# The Autler–Townes doublet in double resonance, with M degeneracy

A strong pump that drives one transition splits a probe line sharing one of its levels into two components, the Autler–Townes doublet. The steps below derive their positions, their strengths and their dependence on the orientation quantum number $M$. At each **Predict** question, write down an answer before reading on.

## Premises and conventions

1. **Levels.** Three levels $a$, $b$, $c$ form a ladder with energies $\hbar\omega_a<\hbar\omega_b<\hbar\omega_c$ and angular momenta $J$, $J+1$, $J+2$. Each consists of degenerate sublevels labelled by the projection $M$ on the $z$ axis. The model has no other levels, no hyperfine structure and no static fields.
2. **Fields.** The pump $E_0\cos\omega_1t$ and the probe $E_0'\cos\omega_2t$ have uniform amplitudes, are both linearly polarised along $z$, and travel in the same or in opposite directions. The interaction is $-\hat\mu_zE(t)$. The pump couples $a$ to $b$ and the probe couples $b$ to $c$, so $b$ is the shared level.
3. **Detunings.** All frequencies are angular, with $D=\omega_1-(\omega_b-\omega_a)$ and $\delta=\omega_2-(\omega_c-\omega_b)$. Detunings, couplings and relaxation rates are taken to be much smaller than $\omega_1$ and $\omega_2$, and terms oscillating at $2\omega_1$ or $2\omega_2$ are dropped (the rotating-wave approximation).
4. **Relaxation.** Molecules leave the fields at a rate $\gamma$, whatever their state. They are replaced at the same rate by molecules in a stated level, spread equally over its sublevels. There is no other relaxation.
5. **Weak probe.** The sample is optically thin, and the probe signal is calculated to lowest order in the probe amplitude.
6. **Motion.** In Steps 1 to 6 the molecules have zero velocity along the beams. Step 7 adds thermal motion.

## Step 1. One Rabi frequency for each |M|

> **Predict.** Can the fields mix different values of $M$? Which sublevel does the pump drive most strongly?

The operator $\hat\mu_z$ commutes with $\hat J_z$, so both fields conserve $M$. The problem therefore separates into independent chains $|a,M\rangle$, $|b,M\rangle$, $|c,M\rangle$.

First take a linear rotor whose vibrational transition moment $\mu$ lies along its axis. If the axis makes an angle $\beta$ with $z$, the moment along $z$ is $\mu x$, where $x=\cos\beta$. The rotational states are spherical harmonics, whose polar parts are the associated Legendre functions $P_J^M(x)$. For $M\ge0$ these obey

$$(2J+1)\,xP_J^M=(J+1-M)P_{J+1}^M+(J+M)P_{J-1}^M,$$

$$N_J^2\equiv\int_{-1}^{1}\left(P_J^M\right)^2dx=\frac{2}{2J+1}\,\frac{(J+M)!}{(J-M)!}.$$

Multiply the recurrence by $P_{J+1}^M$ and integrate; orthogonality removes the last term. Dividing by $(2J+1)N_JN_{J+1}$ gives the matrix element of $x$ between normalised states:

$$f_{J,M}=\frac{J+1-M}{2J+1}\,\frac{N_{J+1}}{N_J}=\frac{J+1-M}{2J+1}\sqrt{\frac{(2J+1)(J+1+M)}{(2J+3)(J+1-M)}}.$$

The harmonics with $-M$ have the same polar parts up to a common sign, so they give the same element. The pump Rabi frequency, defined as the dipole matrix element times $E_0/\hbar$, is then

$$\boxed{W_M=\frac{\mu E_0}{\hbar}f_{J,M},\qquad f_{J,M}=\sqrt{\frac{(J+1)^2-M^2}{(2J+1)(2J+3)}}}\tag{1}$$

It is largest at $M=0$ and decreases as $|M|$ increases.

By the Wigner–Eckart theorem, the element of $\hat\mu_z$ between any two levels with angular momenta $J$ and $J+1$ is a Clebsch–Gordan coefficient times a factor independent of $M$. The linear rotor is one such case, so its $M$ dependence holds for every such pair, including a pair of spherical-top levels. Equation (1) then defines $\mu$ as an effective moment of the chosen line. Since $\sum_{M=-J}^{J}f_{J,M}^2=(J+1)/3$, this definition reads

$$\mu^2=\frac{3}{J+1}\sum_{M=-J}^{J}\left|\langle b,M|\hat\mu_z|a,M\rangle\right|^2.$$

In the same way the probe has the Rabi frequency $w_M=\mu'E_0'f_{J+1,M}/\hbar$, with its own effective moment $\mu'$. We choose the phases of the states to make both Rabi frequencies positive, and drop the index $M$ while treating one chain with $|M|\le J$.

## Step 2. Removing the time dependence

> **Predict.** Measure energies from the shared level $b$ and let each field carry its own phase. Which frequencies remain on the diagonal of the Hamiltonian?

Write the state as

$$|\psi\rangle=e^{-i\omega_bt}\left(u_ae^{i\omega_1t}|a\rangle+u_b|b\rangle+u_ce^{-i\omega_2t}|c\rangle\right).$$

Substitution into the Schrödinger equation gives

$$i\dot u_a=Du_a-W\cos(\omega_1t)\,e^{-i\omega_1t}u_b,$$

$$i\dot u_b=-W\cos(\omega_1t)\,e^{i\omega_1t}u_a-w\cos(\omega_2t)\,e^{-i\omega_2t}u_c,$$

$$i\dot u_c=-\delta\,u_c-w\cos(\omega_2t)\,e^{i\omega_2t}u_b.$$

Each product $\cos(\omega t)e^{\pm i\omega t}$ equals $(1+e^{\pm2i\omega t})/2$, which premise 3 replaces by $1/2$. The amplitudes then obey $i\dot u=Ku$, with the constant matrix

$$K=\begin{pmatrix}D&-W/2&0\\-W/2&0&-w/2\\0&-w/2&-\delta\end{pmatrix}\tag{2}$$

in the order $a,b,c$. The diagonal contains the detunings, and the optical frequencies have gone.

## Step 3. The positions of the two components

> **Predict.** With the pump on, at how many values of $\delta$ is the probe resonant? Can these values coincide?

Set $w=0$ and diagonalise the $a,b$ block. Its eigenvalues $\Lambda$ satisfy $\Lambda(\Lambda-D)-W^2/4=0$, so

$$\Lambda_\pm=\frac{D\mp\Omega}{2},\qquad\Omega=\sqrt{D^2+W^2}.$$

Define an angle $\theta$ between $0$ and $\pi/2$ by $\cos2\theta=D/\Omega$ and $\sin2\theta=W/\Omega$. Then $\Lambda_+=-\Omega\sin^2\theta$ and $\Lambda_-=\Omega\cos^2\theta$. The second row of the eigenvalue equation gives $u_a/u_b=-2\Lambda/W$, which is $\tan\theta$ for $\Lambda_+$ and $-\cot\theta$ for $\Lambda_-$. The normalised eigenvectors, called dressed states, are

$$|+\rangle=\sin\theta\,|a\rangle+\cos\theta\,|b\rangle,\qquad|-\rangle=\cos\theta\,|a\rangle-\sin\theta\,|b\rangle.\tag{3}$$

The probe is resonant when the diagonal element $-\delta$ of level $c$ equals one of these eigenvalues. This happens at

$$\boxed{\delta_\pm=\frac{-D\pm\sqrt{D^2+W^2}}{2},\qquad\delta_+-\delta_-=\sqrt{D^2+W^2}}\tag{4}$$

The label $+$ thus marks the component at the higher probe frequency. The separation has its minimum $W$ at $D=0$, so the two positions do not coincide for any pump detuning.

## Step 4. The strengths

> **Predict.** For a pump tuned far above resonance, which component turns into the ordinary $b\to c$ line?

The probe couples $c$ to the $b$ part of each dressed state, with the matrix element $-(w/2)\langle b|\pm\rangle$. The line strength relative to the unpumped line is therefore $s_\pm=|\langle b|\pm\rangle|^2$. From (3), $s_+=\cos^2\theta$ and $s_-=\sin^2\theta$, and the double-angle formulas give

$$\boxed{s_\pm=\frac12\left(1\pm\frac{D}{\sqrt{D^2+W^2}}\right)}\tag{5}$$

The strengths add to 1, and at $D=0$ each is $1/2$.

For $D\gg W$, expanding the square root to leading order gives $\delta_+\simeq W^2/(4D)$ and $s_+\to1$. This component is the ordinary line, shifted by the pump. The other lies near $\delta=-D$ and has the strength $s_-\simeq W^2/(4D^2)$. Because $\delta+D=0$ means $\omega_1+\omega_2=\omega_c-\omega_a$, it is the two-photon resonance. For negative $D$ the two components exchange roles.

## Step 5. From strengths to a spectrum

> **Predict.** A signal depends on populations as well as on strengths. Which level must be supplied for the areas of the components to be in the ratio $s_+:s_-$?

By premise 4, the density matrix of one chain obeys

$$\dot\rho=-i[K,\rho]-\gamma(\rho-\rho^{\rm in}),\tag{6}$$

where $\rho^{\rm in}$ describes the incoming molecules and has unit trace. The net rate $R$ of probe absorption per molecule is the commutator's contribution to $\dot\rho_{cc}$:

$$R=\frac{iw}{2}(\rho_{bc}-\rho_{cb})=-w\,\mathrm{Im}\,\rho_{bc}.$$

Take the element of (6) between a dressed state $j=\pm$ and $c$. With $\Lambda_j=-\delta_j$, and no coherence among the incoming molecules, it is

$$\dot\rho_{jc}=-\left[\gamma+i(\delta-\delta_j)\right]\rho_{jc}-\frac{iw}{2}\left(\rho_{jb}-\langle j|b\rangle\rho_{cc}\right).$$

Set the derivative to zero, solve for $\rho_{jc}$, and use $\rho_{bc}=\sum_j\langle b|j\rangle\rho_{jc}$. The steady rate is

$$R=\frac{w^2}{2}\,\mathrm{Re}\sum_{j=\pm}\frac{\langle b|j\rangle\left(\rho_{jb}-\langle j|b\rangle\rho_{cc}\right)}{\gamma+i(\delta-\delta_j)}.\tag{7}$$

The prefactor is already of order $w^2$, so by premise 5 the elements of $\rho$ on the right are evaluated at $w=0$.

Suppose the molecules enter in $c$, the level that the pump does not touch. Then $\rho_{cc}=1$ and $\rho_{jb}=0$, and

$$R=-\frac{w^2}{2}\sum_\pm s_\pm\frac{\gamma}{\gamma^2+(\delta-\delta_\pm)^2}.\tag{8}$$

The negative sign means stimulated emission. The spectrum consists of two Lorentzians of half-width $\gamma$ at the positions (4), with areas in the ratio $s_+:s_-$.

## Step 6. Molecules entering in the lowest level

> **Predict.** Now let the molecules enter in $a$, so that the pump supplies the population that the probe absorbs from. Is the component with the larger strength still the more intense?

With $\rho^{\rm in}=|a\rangle\langle a|$ and $w=0$, level $c$ is empty. The steady state of (6) in the dressed basis is $\rho_{jk}=\gamma\rho^{\rm in}_{jk}/[\gamma+i(\Lambda_j-\Lambda_k)]$. Using (3),

$$\rho_{++}=\sin^2\theta,\qquad\rho_{--}=\cos^2\theta,\qquad\rho_{+-}=\rho_{-+}^*=\frac{\gamma\sin\theta\cos\theta}{\gamma-i\Omega}.$$

The dressed state with strength $s_+$ thus has population $s_-$, and the reverse. The product of strength and population is the same for both:

$$s_+s_-=\frac{W^2}{4\Omega^2}.$$

To include the coherence $\rho_{+-}$, insert $\rho_{jb}=\sum_k\rho_{jk}\langle k|b\rangle$ in the numerators of (7):

$$\langle b|\pm\rangle\rho_{\pm b}=\frac{W^2}{4\Omega^2}\left(1-\frac{\gamma}{\gamma\mp i\Omega}\right)=\frac{W^2}{4\Omega^2}\,\frac{\Omega}{\Omega\pm i\gamma}.$$

For $\Omega\gg\gamma$ the last factor tends to 1, and (7) becomes two Lorentzians of equal area.

For general $\gamma$, put $\zeta=\gamma+i(\delta+D/2)$, so that the denominators in (7) are $\zeta\mp i\Omega/2$. Adding the two fractions gives

$$R=\frac{w^2W^2}{4(\Omega^2+\gamma^2)}\,\mathrm{Re}\,\frac{\zeta+\gamma/2}{\zeta^2+\Omega^2/4}.\tag{9}$$

Reversing the sign of $\delta+D/2$ turns $\zeta$ into its complex conjugate and leaves $R$ unchanged. Under premise 4 this absorption doublet is therefore symmetric about $\delta=-D/2$, even when the strengths (5) are unequal.

Each factor $1/[\gamma+i(\delta-\delta_j)]$ in (7) integrates to $\pi$ over symmetric infinite limits. Summing the numerators then gives the area

$$A=\int_{-\infty}^{\infty}R\,d\delta=\frac{\pi w^2W^2}{4(\Omega^2+\gamma^2)}.\tag{10}$$

> **Predict.** Restore the index $M$. How many doublets appear, and what do the sublevels of $b$ with $|M|=J+1$ contribute?

The chains are independent and equally supplied, so the absorption per molecule is

$$\bar R=\frac{1}{2J+1}\sum_{M=-J}^{J}R_M,$$

where $R_M$ is (9) with $W_M$ and $w_M$. Chains $M$ and $-M$ have identical spectra, while different $|M|$ have different $W_M$. There is **one doublet for each $|M|=0,1,\dots,J$**, with separation $\sqrt{D^2+W_M^2}$. Its area is proportional to $g_MA_M$, where $g_0=1$ and $g_M=2$ otherwise.

The sublevels of $b$ with $|M|=J+1$ have no partner in $a$. They are neither split nor populated by the pump, and add nothing to this absorption.

## Step 7. Thermal motion

> **Predict.** In a gas, each velocity class has its own detunings and its own doublets. If the probe has a shorter wavelength than the pump, does a splitting survive the sum over velocities?

Tune the pump to the line centre, and let $\delta_0$ be the probe detuning in the laboratory. Let the beams have wavenumbers $k_1$ and $k_2$, with $k_2>k_1$. To first order in its constant velocity $v$ along the pump direction, a molecule sees

$$D=-k_1v,\qquad\delta=\delta_0+rD,$$

where $r=k_2/k_1$ for co-propagating beams and $r=-k_2/k_1$ for counter-propagating beams. Define $\Gamma=\sqrt{\gamma^2+W^2}$, so that $\Omega^2+\gamma^2=D^2+\Gamma^2$. We take the limit of a Doppler width much larger than $\Gamma$ and $|\delta_0|$, treating the velocity distribution as flat. The signal is then proportional to the integral of (9) over $D$.

The last denominator in (9) can be written

$$\zeta^2+\frac{\Omega^2}{4}=\left[\gamma+i\delta_0+irD\right]\left[\gamma+i\delta_0+i(r+1)D\right]+\frac{W^2}{4}.$$

For $r>1$ both brackets have positive real parts throughout the lower half of the complex $D$ plane. For $r<-1$ the same holds in the upper half. A product of two numbers with positive real parts cannot be real and negative, so the denominator has no zero in that half-plane.

Take the real part after integrating, and close the contour in that half-plane. The integrand falls as $|D|^{-3}$, so the arc contributes nothing. The single enclosed pole is $D=-i\Gamma$ or $D=i\Gamma$, respectively, and it gives $\pi/\Gamma$ times the rest of the integrand at the pole. There $\Omega^2=-\gamma^2$, and

$$\frac{\zeta+\gamma/2}{\zeta^2-\gamma^2/4}=\frac{1}{\zeta-\gamma/2},\qquad\zeta=\gamma+i\delta_0+\left|r+\tfrac12\right|\Gamma.$$

Taking the real part,

$$\int_{-\infty}^{\infty}R\,dD=\frac{\pi w^2W^2}{4\Gamma}\,\frac{\Delta}{\Delta^2+\delta_0^2},\qquad\Delta=\frac{\gamma}{2}+\left|r+\tfrac12\right|\Gamma.\tag{11}$$

Each $|M|$ now gives a single Lorentzian centred at $\delta_0=0$. Under these premises $W_M$ sets a splitting for one velocity class and a linewidth for the thermal gas.

## Numerical illustration: a model of the CH₄ ν₃ ladder

Take a model spherical top with $a$ in the vibrational ground state, $b$ in $\nu_3$ and $c$ in the $3\nu_3$ region. The pump, at 3.3 µm, drives $J=2\to3$. The probe drives $J=3\to4$ at an assumed wavelength of 1.65 µm. We also assume an effective pump moment $\mu$ of 0.05 debye, a relaxation rate $\gamma/2\pi$ of 0.02 MHz and a pump intensity $I$ of 100 W/cm². The results belong to this model and are not measured properties of methane.

The plane-wave relation $I=\tfrac12\varepsilon_0c_0E_0^2$, with $c_0$ the speed of light, gives a field $E_0$ of 274 V/cm. Then $\mu E_0/(2\pi\hbar)$ is 6.91 MHz.

> **Predict.** How many components appear for molecules with zero axial velocity, and which doublet has the largest area at $D=0$?

Equation (1) gives $f_{2,M}=\sqrt{(9-M^2)/35}$ for the pump and $w_M^2\propto16-M^2$ for the probe. There are three doublets, hence six components. For a resonant pump, (4) and (10) give:

| $\lvert M\rvert$ | $W_M/2\pi$ (MHz) | $\delta_\pm/2\pi$ (MHz) | Share of total area |
|---|---|---|---|
| 0 | 3.50 | ±1.75 | 0.229 |
| 1 | 3.30 | ±1.65 | 0.429 |
| 2 | 2.61 | ±1.31 | 0.343 |

The $|M|=1$ doublet has the largest area: it contains two sublevels, and its probe coupling exceeds that of $|M|=2$. The closest components, those of $|M|=0$ and $1$, are 0.10 MHz apart, which exceeds their full width $2\gamma/2\pi$ of 0.040 MHz.

With the pump detuned to $D/2\pi$ = 2 MHz, (4) and (5) give:

| $\lvert M\rvert$ | $\delta_+/2\pi$ (MHz) | $\delta_-/2\pi$ (MHz) | $s_+$ | $s_-$ | $s_+s_-$ |
|---|---|---|---|---|---|
| 0 | 1.02 | −3.02 | 0.748 | 0.252 | 0.189 |
| 1 | 0.931 | −2.93 | 0.759 | 0.241 | 0.183 |
| 2 | 0.645 | −2.64 | 0.804 | 0.196 | 0.158 |

The strengths favour the upper component. For molecules entering in the ground state, however, both components of a doublet carry the weight in the last column, in the limit $\Omega\gg\gamma$.

The plot below follows the six positions (4) as the pump is tuned, for molecules with zero axial velocity and a fixed pump intensity of 100 W/cm². The two branches of each doublet never cross: they come closest at $D=0$, where their separation $W_M/2\pi$ ranges from 2.61 MHz for $|M|=2$ to 3.50 MHz for $M=0$. As $|D|$ grows, one branch approaches the ordinary line at $\delta=0$ and the other the two-photon resonance at $\delta=-D$, and the two exchange roles when $D$ changes sign.

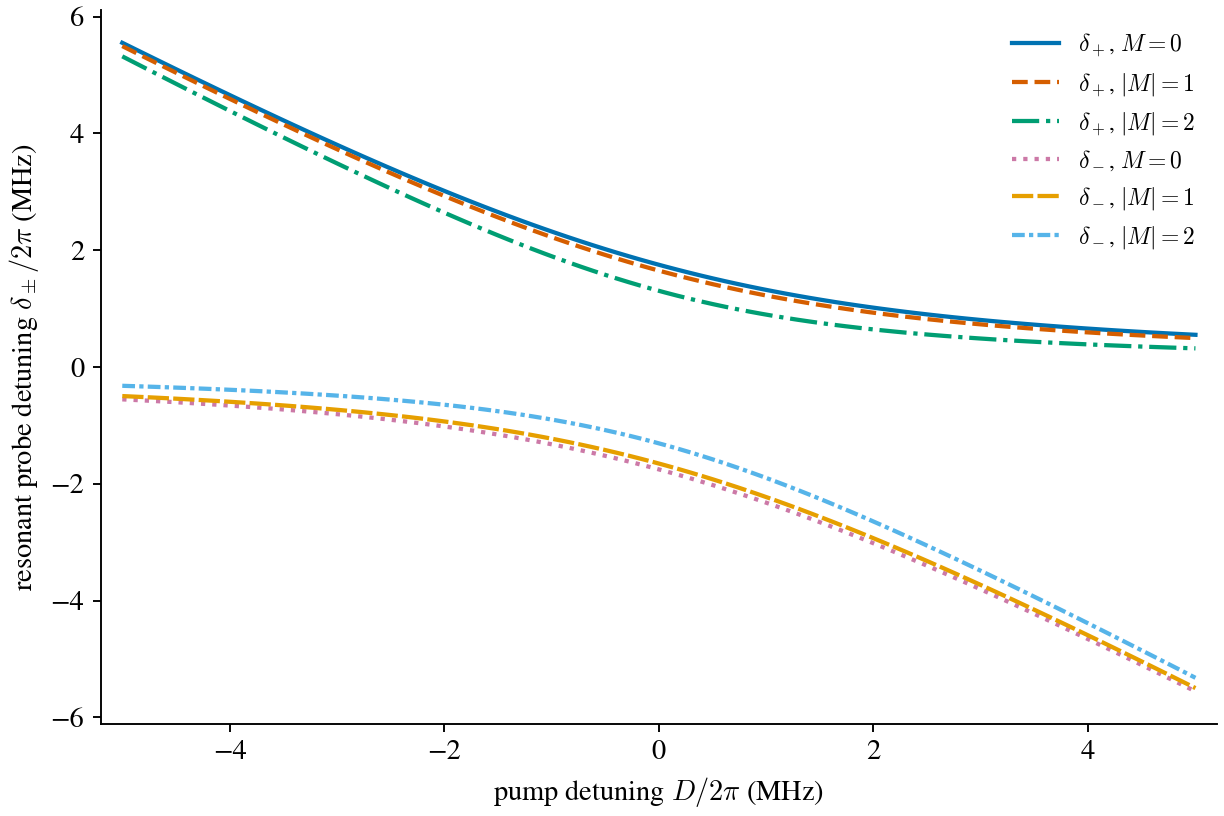

Finally, take a gas at a temperature $T$ of 300 K with a molecular mass $m$ of 16 amu. The Maxwell distribution $\exp(-mv^2/2k_BT)$ gives the Doppler half-widths $k_i\sqrt{2\ln2\,k_BT/m}$. Divided by $2\pi$, they are 141 MHz for the pump and 282 MHz for the probe. The pump value is 40 times the largest $\Gamma/2\pi$, and we apply the flat-distribution limit (11).

For $M=0$, which has the broadest line, $\Delta/2\pi$ is 8.77 MHz with co-propagating beams and 5.27 MHz with counter-propagating beams. Both are less than a tenth of the probe's Doppler half-width. In the thermal gas the model's six components thus merge into one sub-Doppler line, whose width depends on the pump field and on the relative direction of the beams.